**Finding the cubic-distortion null of a push-pull depletion modulator**

**Problem**

A silicon Mach-Zehnder modulator works at a vacuum wavelength λ = 1310 nm, in the O-band, at 300 K. Each of its two identical arms contains a reverse-biased pn junction of length L = 0.75 mm. The applied reverse bias V_R is common to both arms and can be swept. A signal voltage v is added to the reverse bias of arm 1 and subtracted from that of arm 2. A separate phase shifter holds the interferometer at quadrature, its half-power point at v = 0.

Find the bias at which the cubic term of the optical output vanishes. Then, for a sinusoidal drive of peak amplitude v_m = 0.5 V per arm, find the ratio of third harmonic to fundamental at V_R = 1 V, at the null, and at V_R = 3 V. Finally, find how far the third-harmonic null moves because the drive has a finite amplitude.

The data for the model device are:

• Static dielectric constant of silicon: ε_r = 11.7 (300 K, Ioffe Institute).
• Assumed doping, equal on both sides of an abrupt junction: N = 5 × 10¹⁷ cm⁻³.
• Assumed built-in voltage: V_bi = 0.9 V.
• Assumed rise of the material index where carriers are removed: Δn = 0.001.
• Assumed mode sensitivity: g = 0.002 nm⁻¹. This is the change of effective index per unit change of material index, per unit of depleted width. It is taken as uniform over the region swept by the depletion edges.

The junctions follow the drive without delay, both arms see the same voltage along their whole length, and optical loss is equal in the arms and independent of voltage. The splitter and combiner divide power equally.

**Step 1. From voltage to phase**

Write V₀ = V_R + V_bi for the total junction voltage without signal.

*Pause and predict: if the junction voltage is multiplied by four, what happens to the depletion width?*

In the depletion approximation, the width W extends W/2 into each side. The electric field is a triangle with base W and peak qNW/(2ε_rε₀). Its area is the junction voltage V:

V = qNW²/(4ε_rε₀), so W = √(4ε_rε₀V/(qN)).

The width therefore doubles. At a junction voltage of 1 V it is 71.9 nm.

Depletion raises the effective index by gΔnW. With fields written as exp(iφ), where φ grows with index, the depletion phase of one arm is

φ = (2πL/λ)gΔnW = k√V,

k = (2πLgΔn/λ)√(4ε_rε₀/(qN)).

The factor before the square root is 0.00719 rad per nm of depleted width. Multiplying it by the width at 1 V gives

k = 0.517 rad/√V.

**Step 2. Subtract the arms**

Define the signal-dependent phase difference

Δ = k√(V₀ + v) − k√(V₀ − v).

*Pause and predict: which powers of v survive in Δ?*

Exchanging v and −v exchanges the two terms, so Δ changes sign. It is an odd function, and every even power cancels. To see the odd powers, set

x = v/V₀ and a = k√V₀.

The number a is the depletion phase of one arm at the operating point, in radians. For |x| < 1,

√(1 + x) = 1 + x/2 − x²/8 + x³/16 − 5x⁴/128 + 7x⁵/256 − …

Subtracting the same series with x replaced by −x gives

Δ = a(x + x³/8 + 7x⁵/128 + …).

The cubic coefficient is positive. Push-pull drive has removed the even curvature of the square root, but it has left an expansive cubic term: the phase grows faster than its linear part.

**Step 3. Pass the phase through the interferometer**

At quadrature, choose the static phase difference to be −π/2. The total difference is then Δ − π/2. With P_m the maximum output power,

P = P_m cos²[(Δ − π/2)/2] = (P_m/2)(1 + sin Δ).

*Pause and predict: does the sine reinforce the cubic term of Δ, or oppose it?*

Use sin Δ = Δ − Δ³/6 + … and collect powers through x³:

sin Δ = ax + (a/8 − a³/6)x³ + …

The sine opposes it. The term a/8 comes from the junction, and −a³/6 comes from the interferometer. Since sin Δ is odd in v, the signal part of the output has no even orders either.

For nonzero a, the cubic coefficient vanishes when

1/8 = a²/6, or a² = 3/4.

The positive root is

**k√V₀ = √3/2 rad.**

Writing V* for the total junction voltage at this point,

V* = 3/(4k²).

**Step 4. Put in the numbers**

With k² in rad²/V and the radian treated as dimensionless, 3/(4k²) is in volts:

V* = 3/(4 × (0.517 V^(−1/2))²) = 2.80 V.

*Pause and predict: is this the voltage to set on the bias supply?*

No. The junction already contains the built-in voltage, so the applied reverse bias is

V_R* = V* − V_bi = 2.80 V − 0.9 V = **1.90 V**.

Does the quadrature phase shifter need to be readjusted during the sweep? In this model it does not. A change of V₀ changes the phase k√V₀ equally in both arms, and the difference at v = 0 stays at −π/2.

**Step 5. Predict the bias sweep**

Let v = v_m cos ωt and m = v_m/V₀. The identity

cos³ωt = (3 cos ωt + cos 3ωt)/4

turns the cubic term into a third harmonic of amplitude (a/8 − a³/6)m³/4 in sin Δ. The fundamental is am to leading order. Their signed ratio is therefore

r = (m²/4)(1/8 − a²/6), with a² = k²V₀.

*Pause and predict: what happens to the sign of r as the bias rises through the null?*

Below the null, a² < 3/4 and r is positive: the junction's expansion wins. Above it, r is negative: the interferometer's compression wins. The two outer biases give:

• At V_R = 1 V: V₀ = 1.90 V, m = 0.263, a = 0.713 rad, and r = 6.96 × 10⁻⁴.
• At V_R = 3 V: V₀ = 3.90 V, m = 0.128, a = 1.02 rad, and r = −2.01 × 10⁻⁴.

Fourier integrals of the full function sin Δ, without a power series, give 7.34 × 10⁻⁴ and −2.02 × 10⁻⁴ for the same two ratios.

The plot below shows the signed ratio of third harmonic to fundamental against the applied reverse bias, from the leading-order formula and from the full Fourier integrals, with v_m = 0.5 V and L = 0.75 mm held fixed. The leading-order curve falls through zero at the cubic null, and its magnitude stays much smaller on the high-bias side than it becomes at the low-bias end. The two curves separate visibly toward low bias, where m is largest.

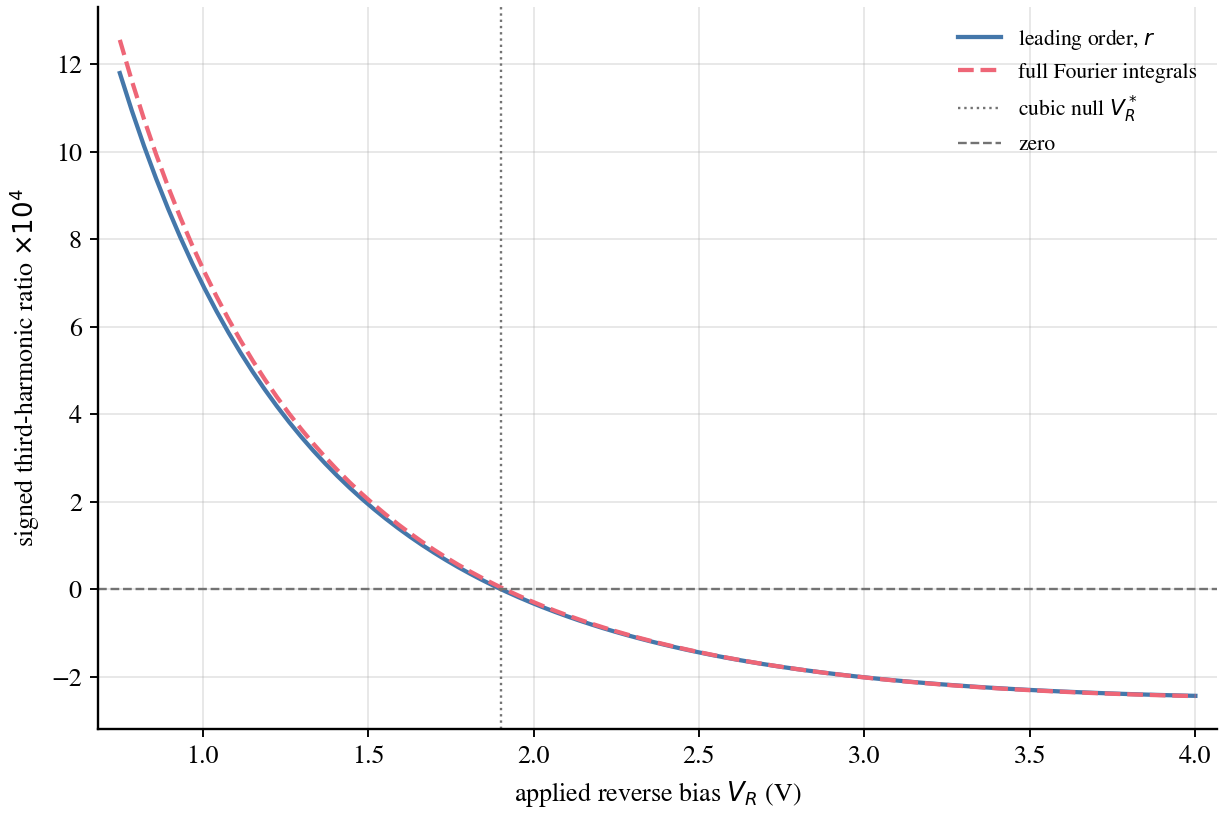

**Step 6. Look at what remains at the null**

*Pause and predict: with the cubic coefficient at zero, is the third harmonic also zero?*

The fifth power also contains a third harmonic, because

cos⁵ωt = (10 cos ωt + 5 cos 3ωt + cos 5ωt)/16.

The coefficient of x⁵ in sin Δ has three parts. The phase itself gives 7a/128. The term −Δ³/6 gives −(a³/6)(3/8) = −a³/16. The term Δ⁵/120 gives a⁵/120. At a² = 3/4 their sum is

a(7/128 − 3/64 + 3/640) = a/80.

The third harmonic is then (5/16)(a/80)m⁵ = am⁵/256. Dividing by the fundamental am leaves

r* = m⁴/256.

Here m = 0.5 V/2.80 V = 0.178, so r* = 3.97 × 10⁻⁶. The full Fourier integral gives 4.06 × 10⁻⁶. The cubic term is zero at this bias, while a smaller third harmonic of fifth-order origin remains.

**Step 7. Correct the reading of the sweep**

Suppose the bias is swept until the third harmonic itself vanishes.

*Pause and predict: does that point lie above or below V_R*?*

The fifth-order remainder is positive. To cancel it, the cubic contribution must be negative, so the bias must be higher. Let V₀ = V* + δV. Since a² is proportional to V₀,

1/8 − a²/6 = −(1/8)(δV/V*).

To leading order in m², the third harmonic divided by am is

−(1/32)m²(δV/V*) + m⁴/256.

Setting this to zero with m = v_m/V* gives

**δV = (1/8)(v_m²/V*)**.

For the stated drive,

δV = (1/8)(0.5 V)²/(2.80 V) = 11.2 mV.

The sweep thus finds its third-harmonic null at V_R = 1.912 V, compared with 1.901 V for the cubic null. Because the shift is proportional to v_m² at this order, a plot of null bias against v_m² extrapolates to V_R* at zero drive.

**Answer**

The cubic term vanishes at an applied reverse bias of 1.90 V. For the 0.5 V drive, the leading-order ratios of third harmonic to fundamental are 6.96 × 10⁻⁴ at 1 V, 3.97 × 10⁻⁶ at the null, and −2.01 × 10⁻⁴ at 3 V. The finite drive raises the third-harmonic null by 11.2 mV. These values belong to the model device with its assumed parameters.

**Try one change yourself**

Keep every other datum and double the junction length. Can the cubic null still be reached with reverse bias?

*Work out your answer before reading on.*

The coefficient k is proportional to L, so V* is proportional to 1/L². Doubling L divides V* by four, to 0.700 V. This is below the built-in voltage of 0.9 V, so the null would require forward bias. It cannot be reached with reverse bias.

A stricter design condition keeps both junctions from entering forward bias at any moment of the drive. At the null this requires V* − V_bi ≥ v_m. Using V* ∝ 1/L², the greatest permitted length is

L_max = L√[V*/(V_bi + v_m)] = 1.06 mm,

where L and V* on the right are the values of the original device.